\paragraph{Premises.}
A model film, standing for $^{55}$Mn in La$_{0.7}$Sr$_{0.3}$MnO$_3$, has an in-plane easy axis $z$ and an isotropic hyperfine field $B_{\rm hf}$ antiparallel to the magnetisation $M$; fields are $B=\mu_0H$. The magnetisation follows the rf field $b=B_1\cos\omega t$ linearly and without lag. Nuclear back-action, quadrupole splitting and relaxation during pulses are omitted. We assume $\gamma/2\pi=10$~MHz/T.

\paragraph{Data, made for the exercise.}
The zero-field line lies at $\nu=\gamma B_{\rm hf}/2\pi=380$~MHz. In a single domain, with $b$ in plane and perpendicular to $z$, the resonant nutation frequency is $f_0=207$~kHz without bias and $f_B=78$~kHz with $B_0=30$~mT along $M$. With $180^\circ$ Bloch walls present, no bias and the same $B_1$ along $z$, the free-induction amplitude first peaks at pulse length $\tau=410$~ns. Find the anisotropy field $B_A$, the amplitude $B_1$ and the enhancements.

\paragraph{Where the domain factor comes from.}
Minimising the energy density $M(\tfrac12B_A\sin^2\phi-B_0\cos\phi-b\sin\phi)$ gives the small tilt $\phi=b/(B_A+B_0)$. The nucleus feels the transverse field $b-B_{\rm hf}\phi=(1-\eta)b$, where
\begin{equation}
\eta=\frac{B_{\rm hf}}{B_A+B_0}.
\end{equation}
We take $\eta\gg1$ and drop the direct field. In the rotating-wave approximation half the linear amplitude acts, so
\begin{equation}\label{nut}
f=\frac{\gamma\eta B_1}{4\pi}=\frac{\nu B_1}{2(B_A+B_0)}.
\end{equation}

\paragraph{Why a hyperbolic secant.}
Take a rigid wall of width parameter $\delta$, with angle $\theta=2\arctan e^{(x-X)/\delta}$ from $z$ and displacement $X=\chi b$. Since $|\partial\theta/\partial X|=\mathrm{sech}(x/\delta)/\delta$ at $X=0$,
\begin{equation}
\eta(x)=\eta_0\,\mathrm{sech}(x/\delta),\qquad \eta_0=B_{\rm hf}\chi/\delta.
\end{equation}

\paragraph{The best pulse is not $\pi/2$.}
A transverse nuclear moment $\mu_\perp$ couples to $b$ with strength $\eta\mu_\perp$, so by reciprocity detection is enhanced by $\eta$ too. A pulse of length $t_p$ turns the central nuclei by $a=\gamma\eta_0B_1t_p/2$. With $\sin\theta=\mathrm{sech}(x/\delta)$ the signal is
\begin{equation}
S\propto\int_{-\infty}^{\infty}\eta\sin\frac{a\eta}{\eta_0}\,dx
=\eta_0\delta\int_0^\pi\sin(a\sin\theta)\,d\theta.
\end{equation}
This is concave for $0<a<\pi$ and peaks at $a_*=1.98$. Using $\pi/2$ would underestimate $\eta_0$ by $21$\%.

The turning angle $a$, proportional to the pulse length at fixed $\eta_0$ and $B_1$, is varied in the plot, which compares the wall signal divided by $\int\eta\,dx=\pi\eta_0\delta$ with the result $\sin a$ for a uniform enhancement $\eta_0$. Nuclei in the flanks of the wall turn more slowly than the central ones, so the first maximum moves from $\pi/2$ to $a_*=1.98$ and reaches only 0.79 of the uniform value. The same spread of nutation rates weakens the later oscillations, although relaxation is omitted.

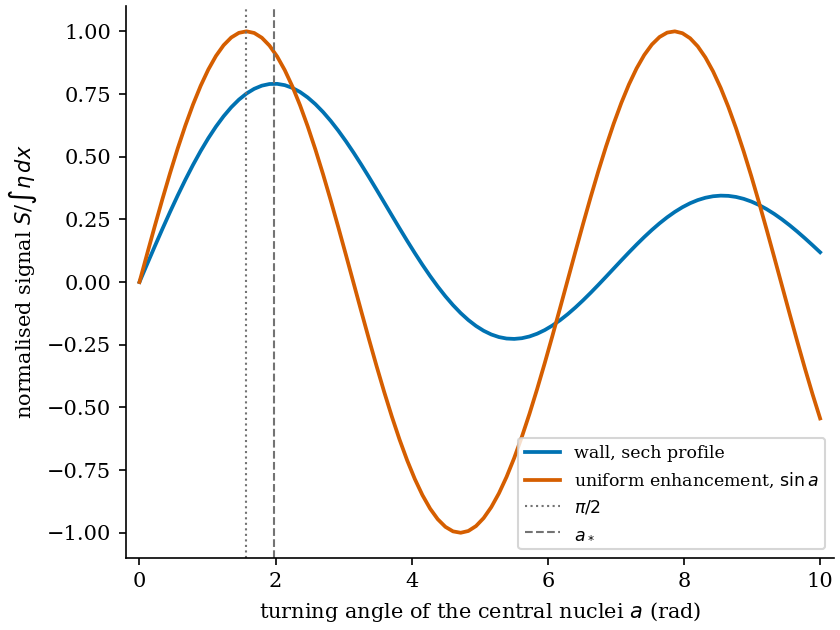

\paragraph{Inversion.}
Equation~\eqref{nut} at both biases, and the peak condition, give
\begin{equation}
B_A=\frac{B_0f_B}{f_0-f_B},\qquad
B_1=\frac{2f_0B_A}{\nu},\qquad
\eta_0=\frac{2a_*}{\gamma B_1\tau}.
\end{equation}
The model thus has $B_A=18.1$~mT, $B_1=0.0198$~mT, a zero-bias domain enhancement $\eta_d=B_{\rm hf}/B_A=2100$, and $\eta_0=7800$. Restoring the direct field in the domain would shift $B_A$ by $0.13$\%. The wall data fix the quotient $\chi/\delta=0.205$~mT$^{-1}$, leaving $\delta$ undetermined. The assumed $\gamma$ cancels from $B_A$, $B_1$ and $\chi/\delta$.

\paragraph{How errors carry through.}
Let $f_0$, $f_B$, $\tau$ have independent relative errors $e_0$, $e_B$, $e_\tau$, each of standard deviation $\sigma=2$\%, and take the other inputs as error-free. Logarithmic differentiation gives, with $k=f_0/(f_0-f_B)=1+B_A/B_0$,
\begin{equation}
\begin{aligned}
d\ln B_A&=-d\ln\eta_d=k(e_B-e_0),\\
d\ln B_1&=ke_B-(k-1)e_0,\\
d\ln\eta_0&=-d\ln B_1-e_\tau.
\end{aligned}
\end{equation}
Adding in quadrature yields $\sqrt2\,k\sigma=4.5$\% for $B_A$ and $\eta_d$, $3.4$\% for $B_1$, and $4.0$\% for $\eta_0$. A bias $B_0\ll B_A$ magnifies these errors through $k$. The ratio
\begin{equation}
\rho=\frac{\eta_0}{\eta_d}=\frac{a_*}{2\pi f_0\tau}=3.71
\end{equation}
is free of $k$, with error $\sqrt2\,\sigma=2.8$\%.

\paragraph{What grows as $\eta^2$.}
By the golden rule, the unsaturated cw absorption per nucleus is proportional to $(\eta B_1)^2$. Since $\int\eta^2dx=2\delta\eta_0^2$, a wall absorbs as much as a domain slab of thickness $2\rho^2\delta=28\,\delta$, for equal line shapes and $B_1$, each driven in its own geometry. This factor has the error $2\sqrt2\,\sigma=5.7$\%.